# Island size that keeps a strained film coherent at any thickness

A misfitting film on a small mesa relaxes elastically towards its free surface. The problems below turn this relaxation into a mesa size below which the film stays coherent however thick it grows.

**Conventions and premises**

- The film covers the mesa, whose half-width is $l$. Height $z$ runs from the interface ($z=0$) to the top of the film ($z=h$).
- The film is linear elastic and isotropic, with Young's modulus $E$ and Poisson ratio $0<\nu<1/2$. The coherent in-plane strain is $f\neq0$, and its sign drops out of the energy.
- The energy counted is that of the in-plane normal stresses in the film. "Areal energy" means this energy per unit interface area, taken over the column above a point of the interface.
- "Blanket" means a laterally unlimited film of the same composition.

## Problem 1: The blanket film

Find the stress and the areal energy of a coherent blanket film of thickness $h$.

**Solution.** The top surface is free, so $\sigma_z=0$ throughout the uniformly stressed film. With $\sigma_x=\sigma_y=\sigma$, Hooke's law gives

$$f=\frac{\sigma-\nu\sigma}{E}\quad\Rightarrow\quad \sigma=Mf,\qquad M=\frac{E}{1-\nu}.$$

The energy per volume is half of stress times strain, summed over both in-plane directions:

$$u=\tfrac12(\sigma f+\sigma f)=Mf^2=\frac{\sigma^2}{M}.$$

It is uniform through the film, so the areal energy is

$$W_0(h)=Mf^2h.$$

## Problem 2: The mesa film

In the Luryi–Suhir model as used here, the mesa is limited in both in-plane directions, and both normal stresses follow

$$\sigma=Mf\,\chi\,e^{-\pi z/(2l)},\qquad 0\le\chi\le1.$$

The factor $\chi$ describes the lateral fall-off towards the edges and may depend on position and on $h$. Bound the areal energy.

**Solution.** Equal stresses in both directions again give $u=\sigma^2/M$. Squaring the stress doubles the decay rate:

$$u=Mf^2\chi^2e^{-\pi z/l}\le Mf^2e^{-\pi z/l}.$$

Integration over the film thickness gives

$$W(h)\le Mf^2\,h_e(h),\qquad h_e(h)=\int_0^h e^{-\pi z/l}\,dz=\frac{l}{\pi}\left(1-e^{-\pi h/l}\right).$$

The length $h_e$ is an effective thickness: a blanket film of thickness $h_e$ has the areal energy $Mf^2h_e$. Two bounds follow:

- The integrand does not exceed 1, so $h_e\le h$.
- The exponential is positive, so $h_e<l/\pi$ for every finite $h$.

The mesa film therefore stores less areal energy than a uniformly strained layer of thickness $l/\pi$, whatever its own thickness.

## Problem 3: The sufficient size

Let a film of thickness $h$ be coherent if its areal energy lies everywhere below a threshold $G(h)$. Assume that

1. the same $G$ applies to mesa and blanket films;
2. a blanket film meets the criterion for $0<h<h_{c0}$ and reaches the threshold at $h_{c0}$, so that $Mf^2h_{c0}=G(h_{c0})$;
3. $G$ does not decrease for $h\ge h_{c0}$.

Show that $l\le\pi h_{c0}$ keeps a mesa film of any finite thickness coherent.

**Solution.** First take any film whose areal energy is at most $Mf^2h_e$, with $h_e\le h$ and $h_e<h_{c0}$. There are two cases.

- For $h<h_{c0}$, the energy is at most $Mf^2h$, which lies below $G(h)$ by premise 2.
- For $h\ge h_{c0}$, premises 2 and 3 give

$$Mf^2h_e<Mf^2h_{c0}=G(h_{c0})\le G(h).$$

The film is coherent in both cases. The test is thus

$$h_e(h)<h_{c0}.$$

Problem 2 gives $h_e<l/\pi$ on the mesa. If $l\le\pi h_{c0}$, then $h_e<h_{c0}$ at every finite thickness. In terms of the full mesa width $w=2l$, the sufficient condition is

$$\boxed{\,l\le\pi h_{c0}\quad\Longleftrightarrow\quad w\le2\pi h_{c0}\,}$$

The modulus and the misfit enter through $h_{c0}$.

## Problem 4: A mesa above the sufficient size

For $l>\pi h_{c0}$, find the thickness up to which the test still guarantees coherence. Can the factor $\pi$ be raised without further premises?

**Solution.** The effective thickness grows with $h$, so the guarantee ends where $h_e(h^*)=h_{c0}$:

$$1-e^{-\pi h^*/l}=\frac{\pi h_{c0}}{l}\quad\Rightarrow\quad h^*=-\frac{l}{\pi}\ln\left(1-\frac{\pi h_{c0}}{l}\right).$$

Since $-\ln(1-x)>x$ for $0<x<1$, we have $h^*>h_{c0}$. The guarantee for the mesa film reaches beyond the blanket limit.

The factor cannot be raised. The premises admit the case $\chi=1$ with a constant $G$. There the areal energy equals $Mf^2h_e$ and reaches the threshold at the finite thickness $h^*$ for every $l>\pi h_{c0}$.

## Problem 5: A long line instead of a compact mesa

Let the mesa be a long line along $x$. The strain along the line stays at $f$, while the transverse stress is taken as $\sigma_y=Mf\,e^{-\pi z/(2l)}$, with $\sigma_z=0$. Find the effective thickness.

**Solution.** Hooke's law along the line gives $\sigma_x=Ef+\nu\sigma_y$. Insert this into the plane-stress energy:

$$u=\frac{\sigma_x^2+\sigma_y^2-2\nu\sigma_x\sigma_y}{2E}=\frac{Ef^2}{2}+\frac{(1-\nu^2)\,\sigma_y^2}{2E}.$$

Integrate over $z$ and divide by $Mf^2$:

$$h_e^{\text{line}}(h)=\frac{1-\nu}{2}\,h+\frac{1+\nu}{2}\,\frac{l}{\pi}\left(1-e^{-\pi h/l}\right).$$

The first term comes from the strain held along the line, and it grows without bound. With a bounded threshold $G$, the criterion therefore fails at some finite thickness for every line width. The any-thickness guarantee of Problem 3 rests on relaxation in both in-plane directions.

The test of Problem 3 still applies, because $h_e^{\text{line}}\le h$. It guarantees coherence up to the thickness at which $h_e^{\text{line}}=h_{c0}$. With $t=\pi h/l$ this condition reads

$$\frac{1-\nu}{2}\,t+\frac{1+\nu}{2}\left(1-e^{-t}\right)=\frac{\pi h_{c0}}{l}.$$

## Problem 6: $\mathrm{Si_{0.5}Ge_{0.5}}$ on narrow Si mesas

A $\mathrm{Si_{0.5}Ge_{0.5}}$ film grows on Si mesas 40 nm wide in both in-plane directions. Which blanket limit guarantees coherence at any thickness? Evaluate two model cases with assumed blanket limits: 10 nm in case A and 3 nm in case B. Compare them with long lines of the same width, using an assumed Poisson ratio of 0.28.

**Solution.** The half-width is $l=w/2$, or 20 nm. The any-thickness guarantee requires $h_{c0}\ge l/\pi$, which is 6.37 nm. This number follows from the mesa width and the decay law of the model. The blanket limit of the film has to reach it.

For a film 20 nm thick, the effective thickness on the compact mesa is 6.09 nm. This is below the blanket limit of case A, although the film itself is thicker than that limit.

| Quantity | Case A | Case B |
|---|---:|---:|
| Assumed blanket limit $h_{c0}$ (nm) | 10 | 3 |
| Sufficient mesa width $2\pi h_{c0}$ (nm) | 62.8 | 18.8 |
| Guaranteed thickness, compact mesa (nm) | any finite value | below 4.06 |
| Guaranteed thickness, long line (nm) | below 17.2 | below 3.52 |

In case A the mesa is narrower than the sufficient width, so the model keeps the film coherent at any finite thickness. In case B the mesa is too wide for that guarantee, and the thickness in the table follows from the logarithm in Problem 4. Both verdicts belong to the model cases, since they rest on assumed blanket limits.

The curve for the compact mesa levels off below $l/\pi$, or 6.37 nm. The figure shows the effective thickness against the film thickness for a compact mesa and a long line, both 40 nm wide, with $\nu=$ 0.28 for the line and the blanket film $h_e=h$ for comparison. Each guarantee ends where a curve meets the blanket limit $h_{c0}$: the long line meets both limits, the compact mesa only that of case B.

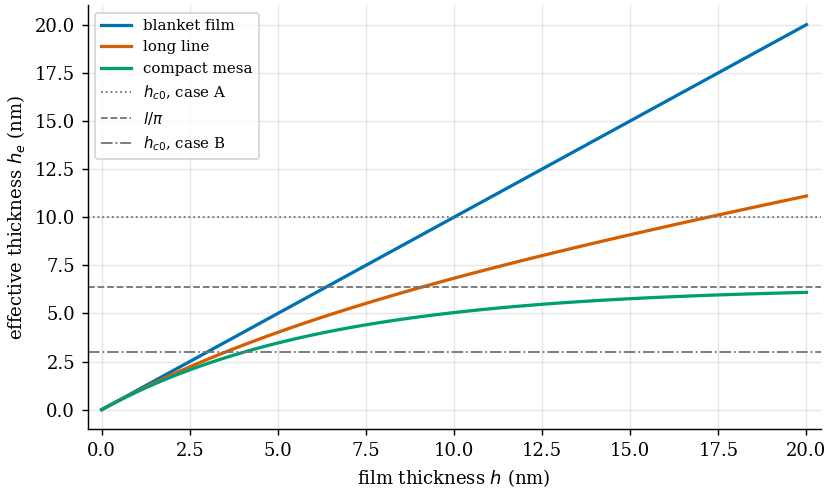

The design rule has two steps. Compare the mesa width with $2\pi h_{c0}$, using the blanket limit for the chosen composition and threshold. Then check that the mesa is limited in both directions; for a long line, use the thickness from Problem 5 instead.